Contact-field floor in a depleted slot between deep p-type fingers: margin comments

The statement. An n-type slot of width s holds a uniform donor density N and no free carriers. Its two side walls and the Schottky contact that closes its top are at zero potential. When the walls are deep, the donors produce at the centre of the contact the field

E_c = 4G qNs/(π²ε), G = 1 − 1/9 + 1/25 − 1/49 + … = 0.9160 (Catalan's constant),

that is, 0.371 qNs/ε.

Comment 1, on signs and premises.
Let x run across the slot from 0 to s, and y from the contact into the semiconductor. The potential φ obeys ∇²φ = −qN/ε, with q > 0 the elementary charge and ε a scalar permittivity. The walls are equipotentials, and built-in offsets between walls and contact are set to zero. E denotes ∂φ/∂y at y = 0. It is positive when the field vector points towards the contact, the direction that a positive cathode also produces.

Comment 2, on the smallest model: one lateral mode.
On 0 < x < s the uniform charge has the sine expansion

qN = Σ (4qN/(nπ)) sin(nπx/s), n = 1, 3, 5, …

Keep n = 1. The model donor charge is then (4/π)qN sin(πx/s). With k = π/s and φ = f(y) sin(kx), Poisson's equation becomes

f″ − k²f = −k²A, A = 4qNs²/(π³ε).

Let the walls end at depth d, where the potential is V sin(kx). The conditions f(0) = 0 and f(d) = V give

f(y) = A(1 − e^(−ky)) + [V − A(1 − e^(−kd))] sinh(ky)/sinh(kd).

This solves the two-dimensional problem for the sinusoidal charge without further approximation. At the contact centre sin(kx) = 1, so

E₁(d) = kA + k[(V − A) + A e^(−kd)]/sinh(kd).

Comment 3, on why depth stops helping.
The second term of E₁ carries the influence of the mouth. At fixed V ≥ A it is positive, falls as d grows, and tends to zero. What remains is

kA = 4qNs/(π²ε),

which contains neither d nor V. The fingers screen the mouth potential, but the donors next to the contact lie inside the screened region.

Comment 4, on the condition V ≥ A.
The word "floor" needs this condition. Suppose instead that the bottom of the slot is grounded, V = 0. Then the formula reduces to

E₁ = kA tanh(kd/2),

which lies below kA and rises with depth. The limit is the same, but it is approached from below.

Comment 5, on numbers for the one-mode model.
Take a β-Ga₂O₃ slot with N = 3 × 10¹⁶ cm⁻³ and s = 1 µm between NiO walls, the walls being treated as the ideal equipotentials of Comment 1. The relative permittivity is 10.2, a compiled room-temperature value for the a* direction (Gopalan 2020), which the model uses for all directions. These data give A = 6.87 V and kA = 21.6 V/µm. For an assumed mouth amplitude V = 20 V, which exceeds A, and three assumed depths, the mouth term is:

d = 1 µm: 3.65 V/µm
d = 2 µm: 0.154 V/µm
d = 3 µm: 0.00666 V/µm

The total field is kA plus the listed term. At the greatest of these depths the mouth term is less than one thousandth of kA.

The plot below shows the total one-mode field E₁ at the contact centre against the depth d, for mouth amplitudes V = 20 V and V = 0, with N = 3 × 10¹⁶ cm⁻³ and s = 1 µm held fixed. The first curve falls towards kA from above and the grounded one rises towards it from below, so kA is a floor only for the first.

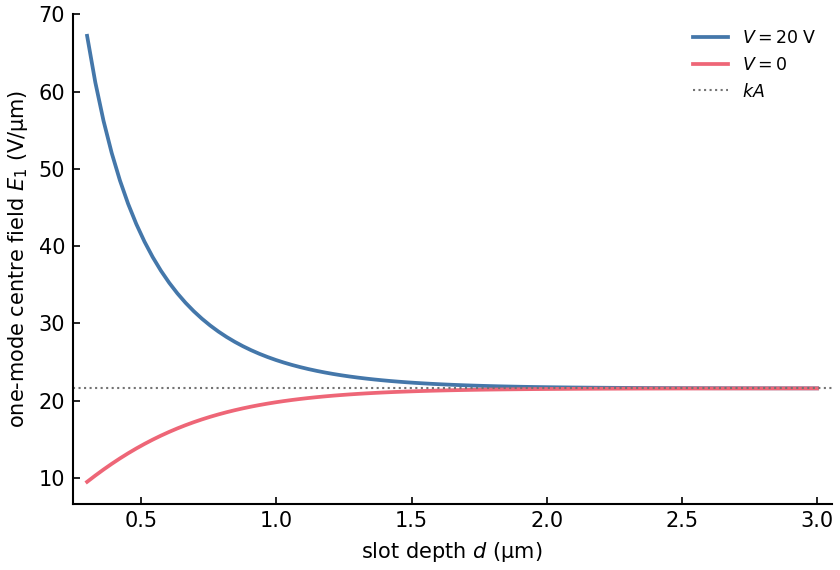

Comment 6, on restoring the uniform charge.
The modes do not couple, because the sines are orthogonal and all vanish on the walls. Mode n has decay constant nπ/s and deep amplitude A/n³. For infinitely deep walls and a potential that stays bounded,

φ_∞ = A Σ [sin(nπx/s)/n³](1 − e^(−nπy/s)), n odd.

Differentiating in y multiplies each term by nπ/s and leaves a series bounded by Σ1/n², so the limit y → 0 may be taken term by term:

E(x) = (4qNs/(π²ε)) Σ sin(nπx/s)/n², n odd.

At x = s/2 the sines are +1, −1, +1, …, and the sum is G. The general result is therefore the one-mode result multiplied by G.

Comment 7, on comparing the small model with the general statement.
The terms alternate in sign and decrease in size, so one mode gives an upper bound and two modes give a lower bound:

One mode: 4/π² = 0.405 in units of qNs/ε, or 21.6 V/µm.
Two modes: (8/9)(4/π²) = 0.360, or 19.2 V/µm.
All modes: 4G/π² = 0.371, or 19.8 V/µm.

The single mode overestimates the centre field by 9.17 percent. It has the same proportionality to N and s and the same independence of depth in the deep limit.

Comment 8, on a check that avoids the alternating series.
For 0 < x < s, the derivative of the contact profile is

dE/dx = (2qN/(πε)) ln cot(πx/(2s)).

It follows from Σ cos(nθ)/n = ½ ln cot(θ/2), n odd, 0 < θ < π. Since E(0) = 0, integration to s/2 with t = πx/(2s) gives

E_c = (4qNs/(π²ε)) ∫ ln cot t dt, from t = 0 to π/4.

The integral equals G. The derivative is positive for x < s/2 and negative for x > s/2, so the centre carries the largest donor field on the contact.

Comment 9, on centre field and average field.
The average of sin(nπx/s) over the contact is 2/(nπ) for odd n. Hence the mean donor field is

(8qNs/(π³ε)) Σ 1/n³ = 7ζ(3) qNs/(π³ε), n odd,

where ζ(3) is the sum of 1/m³ over all positive integers m. The coefficient is 0.271, and the mean field in the example is 14.4 V/µm. A floor quoted for the contact must state which of the two it means.

Comment 10, on the floor for a general mouth potential.
Write u = φ − φ_∞ in a slot of finite depth d. The donor charge cancels, so u is harmonic, and it vanishes on the walls and the contact. If φ ≥ φ_∞ across the mouth, the maximum principle gives u ≥ 0 throughout the slot. Its slope at the contact is then non-negative, and the centre field is at least E_c.

Let U be the largest value of u on the mouth. Comparison with a harmonic function equal to U across the whole mouth gives

0 ≤ E(s/2) − E_c ≤ 4U/[s sinh(πd/s)].

At bounded U the excess vanishes as d grows, while E_c stays.

A sufficient mouth condition is φ(x,d) ≥ qN x(s − x)/(2ε), because this parabola is nowhere below φ_∞. Its peak, qNs²/(8ε), is 6.65 V in the example.

Comment 11, on what does lower the floor.
At fixed ε, E_c depends on the product Ns. Halving the slot width at fixed doping halves E_c, and so does halving the doping at fixed width. Halving the width while doubling the doping leaves it unchanged.